# Reduction factors of the $T\otimes t_2$ tunnelling triplet

## Conventions and result

**The Hamiltonian.** An electronic $T_1$ triplet $|x\rangle,|y\rangle,|z\rangle$ of a cubic centre couples linearly to one $t_2$ vibration of frequency $\omega$. The dimensionless coordinates $Q_i=(b_i+b_i^\dagger)/\sqrt2$, with $i=x,y,z$, transform as $yz,zx,xy$. With energies in units of $\hbar\omega$, counted from the uncoupled zero-point level,

$$H=\sum_i b_i^\dagger b_i-k\sum_i Q_i\tau_i,\qquad \tau_z=|x\rangle\langle y|+|y\rangle\langle x|, \tag{1}$$

where $k>0$ and $\tau_x,\tau_y$ follow cyclically.

**Where $E_{JT}$ comes from.** For a real electronic unit vector $c$, the potential $\tfrac12|Q|^2-k\sum_iQ_i\langle\tau_i\rangle$ is least at $Q_i=k\langle\tau_i\rangle$, where it equals $-k^2(1-\sum_ic_i^4)$. This is lowest when every $c_i^2=1/3$, so

$$\varepsilon\equiv E_{JT}/\hbar\omega=2k^2/3 .$$

**What is reduced.** Let normalised vibronic states $\Psi_a$ transform like $|a\rangle$. Since $T_1\otimes T_1$ contains each of $E,T_1,T_2$ once, the Wigner–Eckart theorem gives $\langle\Psi_a|O|\Psi_b\rangle=K(\Gamma)O_{ab}$ for an electronic operator $O$ of symmetry $\Gamma$. One operator of each kind suffices: $O_E=|x\rangle\langle x|-|y\rangle\langle y|$ for $E$, $L_z=-i|x\rangle\langle y|+i|y\rangle\langle x|$ for $T_1$, and $\tau_z$ for $T_2$.

**Two statements to prove.** The triplet built from four trigonal wells has

$$K(E)=K(T_1)=\frac{4s}{3+s},\qquad K(T_2)=\frac{2(1+s)}{3+s},\qquad s=e^{-4\varepsilon/3}. \tag{2}$$

The ground triplet of (1) has, up to terms of order $\varepsilon^2$,

$$K(E)=K(T_1)=1-\tfrac94\varepsilon,\qquad K(T_2)=1-\tfrac34\varepsilon. \tag{3}$$

## Route 1: overlapping wells and level shifts

**The four wells.** Take the sign vectors $\sigma^m=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. They satisfy

$$\sum_m\sigma^m_a=0,\qquad \sum_m\sigma^m_a\sigma^m_b=4\delta_{ab},\qquad \sum_m\sigma^m_a\sigma^m_b\sigma^m_z=4(\tau_z)_{ab}.$$

Well $m$ has the electronic state $c_m=\sigma^m/\sqrt3$ and lies at $Q_m=\tfrac23k\,\sigma^m$. Assign it the state $|m\rangle=|c_m\rangle|\chi_m\rangle$, with $\chi_m=\pi^{-3/4}\exp(-|Q-Q_m|^2/2)$.

**Why the exponent is $4\varepsilon/3$.** Two wells differ in two coordinates, by $4k/3$ in each. Completing the square in the Gaussian integral gives

$$\langle\chi_m|\chi_n\rangle=e^{-|Q_m-Q_n|^2/4}=e^{-8k^2/9}=s\qquad(m\ne n).$$

The electronic overlap is $c_m\cdot c_n=-1/3$, so the full overlap is $\langle m|n\rangle=-s/3$.

**Which combinations form the triplet.** A cubic operation sends $c_m$ to $\pm c_n$ and $\chi_m$ to $\chi_n$. The same sign affects $\sigma^m$ and $|m\rangle$, so the following states transform like $|a\rangle$:

$$\Phi_a=\sum_m\sigma^m_a|m\rangle,\qquad \langle\Phi_a|\Phi_b\rangle=\tfrac43(3+s)\,\delta_{ab}. \tag{4}$$

The remaining combination, $\sum_m|m\rangle$, is a singlet with squared norm $4(1-s)$.

**Why the triplet lies lower.** Between two Gaussians, $\sum_i b_i^\dagger b_i$ has the element $\tfrac12Q_m\cdot Q_n$ and $Q$ has the element $\tfrac12(Q_m+Q_n)$, each times the overlap. Hence $H_{mm}=-\varepsilon$. For $m\neq n$ the oscillator term gives $\varepsilon s/9$ and the coupling gives $2\varepsilon s/3$, so $H_{mn}=7\varepsilon s/9$. The triplet and singlet energies are

$$E_T=-\varepsilon-\frac{4\varepsilon s}{3(3+s)},\qquad E_S=-\varepsilon+\frac{4\varepsilon s}{3(1-s)},$$

and their separation $\Delta=16\varepsilon s/[3(1-s)(3+s)]$ is positive.

**Sixteen terms become two.** Write $\langle\chi_m|\chi_n\rangle=s+(1-s)\delta_{mn}$ and use $\sum_m\sigma_a^m|c_m\rangle=(4/\sqrt3)|a\rangle$. Then

$$\langle\Phi_a|O|\Phi_b\rangle=\tfrac{16}{3}s\,O_{ab}+(1-s)\sum_m\sigma_a^m\sigma_b^m\langle c_m|O|c_m\rangle. \tag{5}$$

The expectation value of $O_E$ vanishes in each well because $c_x^2=c_y^2$, and that of $L_z$ vanishes because $c_m$ is real. Dividing the first term by the norm in (4) gives $4s/(3+s)$ for both.

For $\tau_z$ the expectation value is $\tfrac23\sigma_z^m$, so the second term is $\tfrac83(1-s)(\tau_z)_{ab}$. The total is $\tfrac83(1+s)(\tau_z)_{ab}$, and division by the norm completes (2).

**Weak coupling from a level shift.** Add $\eta O$ to (1). Each of the three operators has eigenvalues $o_b=+1,-1,0$, and $K$ is the slope at $\eta=0$ of the level belonging to $+1$. The three eigenstates differ in symmetry under the operations that preserve $O$, so they do not mix. Second-order perturbation theory in $k$, through the one-phonon states, gives

$$E_+=\eta-\frac{k^2}{2}\sum_b\frac{W_b}{1+\eta(o_b-1)},\qquad W_b=\sum_i|\langle b|\tau_i|+\rangle|^2 .$$

Differentiating,

$$K=1-\tfrac12k^2\,(2W_-+W_0).$$

In each case the eigenstate with $o_b=0$ is $|z\rangle$, and applying the $\tau_i$ to $|+\rangle$ gives:

| Operator | States $\lvert\pm\rangle$ | $W_+$ | $W_-$ | $W_0$ |
|---|---|---|---|---|
| $O_E$ | $\lvert x\rangle,\ \lvert y\rangle$ | 0 | 1 | 1 |
| $L_z$ | $(\lvert x\rangle\pm i\lvert y\rangle)/\sqrt2$ | 0 | 1 | 1 |
| $\tau_z$ | $(\lvert x\rangle\pm\lvert y\rangle)/\sqrt2$ | 1 | 0 | 1 |

Thus $K(E)=K(T_1)=1-3k^2/2$ and $K(T_2)=1-k^2/2$. Odd powers of $k$ are absent because $Q\to-Q$ reverses $k$ and leaves $O$ unchanged. Setting $k^2=3\varepsilon/2$ gives (3).

## Route 2: parity classes and phonon counting

**Sorting the number states.** The twofold rotation $G_z$ reverses $|x\rangle,|y\rangle,Q_x,Q_y$, and so multiplies $|n_x,n_y,n_z\rangle$ by $(-1)^{n_x+n_y}$. It commutes with $H$, as do its cyclic partners $G_x,G_y$. The number states fall into four classes:

- Class 0 has three occupation numbers of equal parity and is invariant under the $G_i$.
- Class $i$, for $i=x,y,z$, has $n_i$ of different parity from the other two and takes the same signs as $|i\rangle$.

The signs of $|z\rangle$ are therefore carried by $|z\rangle$ with class 0, by $|y\rangle$ with class $x$, and by $|x\rangle$ with class $y$.

**One product state supplies the triplet.** Averaging (1) over $c=(1,1,1)/\sqrt3$ leaves three displaced oscillators. Their ground state is a coherent state of amplitude $\alpha=\sqrt2\,k/3$ in each mode, so $\alpha^2=\varepsilon/3$. Split it by class into $\phi_0+\phi_x+\phi_y+\phi_z$. The part of the product state that has the signs of $|a\rangle$ is

$$\Psi_a\propto|a\rangle\phi_0+\sum_i\tau_i|a\rangle\phi_i. \tag{6}$$

The coherent state is symmetric under permutations of the modes, so $\phi_0$ is totally symmetric and the $\phi_i$ transform like the $Q_i$. Then $\sum_i\phi_i\tau_i$ is invariant, like the coupling in (1), and $\Psi_a$ transforms like $|a\rangle$.

**One weight fixes all three factors.** Put $P_0=\langle\phi_0|\phi_0\rangle$ and $P_1=\langle\phi_i|\phi_i\rangle$. Different classes are orthogonal, so within the states (6) the operator $O$ acts as $P_0O+P_1\sum_i\tau_iO\tau_i$, divided by the squared norm. Matrix multiplication gives

$$\sum_i\tau_iO\tau_i=\lambda O,\qquad \lambda=2,\,-1,\,-1,\,+1\quad\text{for}\quad O=1,\,O_E,\,L_z,\,\tau_z .$$

Hence $K=(P_0+\lambda P_1)/(P_0+2P_1)$. In terms of the weight $w=2P_1/(P_0+2P_1)$ of the $t_2$-type vibrational part,

$$K(E)=K(T_1)=1-\tfrac32w,\qquad K(T_2)=1-\tfrac12w. \tag{7}$$

**Counting gives the weight.** The three occupation numbers of the coherent state are independent Poisson variables of mean $\alpha^2$. The probabilities $p$ and $q$ of an even and an odd number obey $p+q=1$ and

$$p-q=e^{-\alpha^2}\sum_{n=0}^\infty\frac{(-\alpha^2)^n}{n!}=e^{-2\varepsilon/3}.$$

Here $s$ appears as $(p-q)^2$. The class probabilities are

$$P_0=p^3+q^3=\frac{1+3s}{4},\qquad P_1=qp^2+pq^2=\frac{1-s}{4}.$$

Therefore $w=2(1-s)/(3+s)$, and (7) becomes (2).

**Weak coupling from a two-state problem.** Acting on $|a\rangle|0\rangle$, the Hamiltonian gives $-k$ times the normalised state $2^{-1/2}\sum_i\tau_i|a\rangle\,b_i^\dagger|0\rangle$. In the basis of these two states it is

$$\begin{pmatrix}0&-k\\-k&1\end{pmatrix}.$$

The lower eigenvector has the form (6), with

$$w=\tfrac12\left[1-(1+4k^2)^{-1/2}\right]=k^2+O(k^4).$$

The omitted states enter with amplitudes of order $k^2$ or higher. An electronic operator conserves phonon number, so they change $K$ at order $k^4$ or higher. Inserting $w=3\varepsilon/2$ in (7) gives (3).

## Reading the formulas

**The expansion of (2) is not (3).** For small $\varepsilon$, (2) gives $K(E)=1-\varepsilon$ and $K(T_2)=1-\varepsilon/3$, with slopes 4/9 of those in (3). In (6) the coherent state gives each one-phonon term the relative amplitude $\alpha=\sqrt2\,k/3$, whereas the two-state problem gives $k/\sqrt2$ at small $k$. Their ratio is 2/3, and $w$ depends on its square.

**Why 2/3 survives.** As $s\to0$ the first term of (5) vanishes and the expectation values within the wells remain. Thus $K(E)$ and $K(T_1)$ fall as $4s/3$, while $K(T_2)$ tends to $|\langle c_m|\tau_z|c_m\rangle|=2/3$.

**A model scan.** The four-well triplet has these values:

| $\varepsilon$ | $s$ | $w$ | $K(E)=K(T_1)$ | $K(T_2)$ | $\Delta$ in units of $\hbar\omega$ |
|---|---|---|---|---|---|
| 0.1 | 0.875 | 0.0644 | 0.903 | 0.968 | 0.965 |
| 0.3 | 0.670 | 0.180 | 0.731 | 0.910 | 0.886 |
| 1 | 0.264 | 0.451 | 0.323 | 0.774 | 0.585 |
| 3 | 0.0183 | 0.650 | 0.0243 | 0.675 | 0.0989 |
| 10 | 1.62 × 10⁻⁶ | 0.667 | 2.16 × 10⁻⁶ | 0.667 | 2.88 × 10⁻⁵ |

At $\varepsilon=$ 0.1 the first-order expressions (3) give 0.775 and 0.925, both below the corresponding entries in the table.

The two four-well factors (2) part as the coupling grows: on a logarithmic scale of $\varepsilon$, $K(E)=K(T_1)$ falls to zero while $K(T_2)$ levels off at 2/3. The first-order expressions (3) for the ground triplet drop away from 1 faster, by a factor 9/4 at weak coupling. They hold only for $\varepsilon\ll1$ and are drawn as zero where they would turn negative.

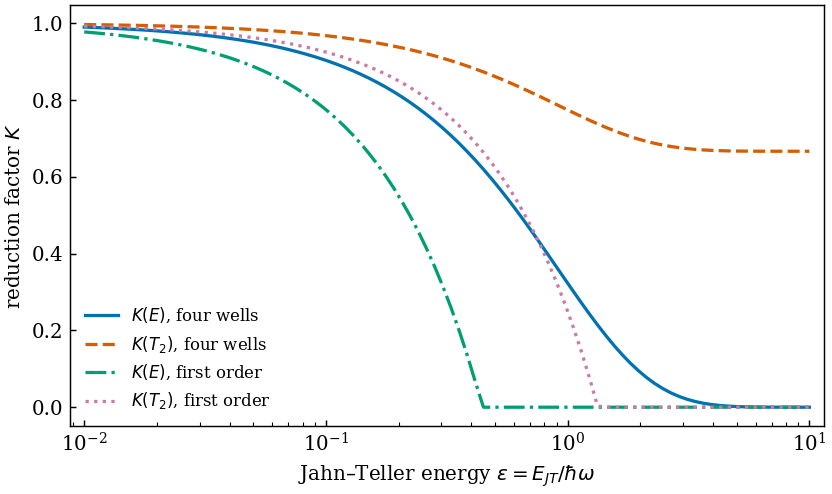

## What each route assumes

**Both routes** assume an isolated electronic triplet, one harmonic $t_2$ vibration and linear coupling. The factors describe an applied perturbation to first order, which presupposes that it is small compared with the gap to other vibronic levels. In the four-well space that gap is $\Delta$.

**Route 1** obtains (2) by restricting the problem to four states, each with a fixed electronic vector and a Gaussian of the uncoupled frequency. This is a choice of trial state, as the curvature of a well shows. At $Q_m$ the upper electronic levels lie $2k^2$ higher. A displacement $u$ perpendicular to $Q_m$ couples to them with squared element $k^2u^2/3$, which lowers the potential by $u^2/6$. The lowest adiabatic sheet therefore has transverse curvature 2/3, whereas $\chi_m$ belongs to curvature 1. For (3), the route drops the wells and assumes $\varepsilon\ll1$.

**Route 2** obtains (7) from the form (6), whose vibrational parts have $A_1$ and $T_2$ symmetry. Every such state obeys $K(E)=K(T_1)$ and $K(T_2)=[2+K(E)]/3$, which is why (2) and (3) share these relations. Symmetry also permits vibrational parts of types $E$ and $T_1$, and the relations are established here for states without them. For (3), the route assumes $\varepsilon\ll1$. For (2), it assumes a coherent state whose amplitude is fixed before the projection.

**What the agreement proves.** The rotations $G_i$ carry the first well into the other three, so the projected state (6) is proportional to $\Phi_a$. The two routes thus evaluate the same trial triplet by different methods, and (2) is a property of that triplet at every $\varepsilon>0$. The slopes in (3) belong to the ground triplet of the Hamiltonian (1) itself.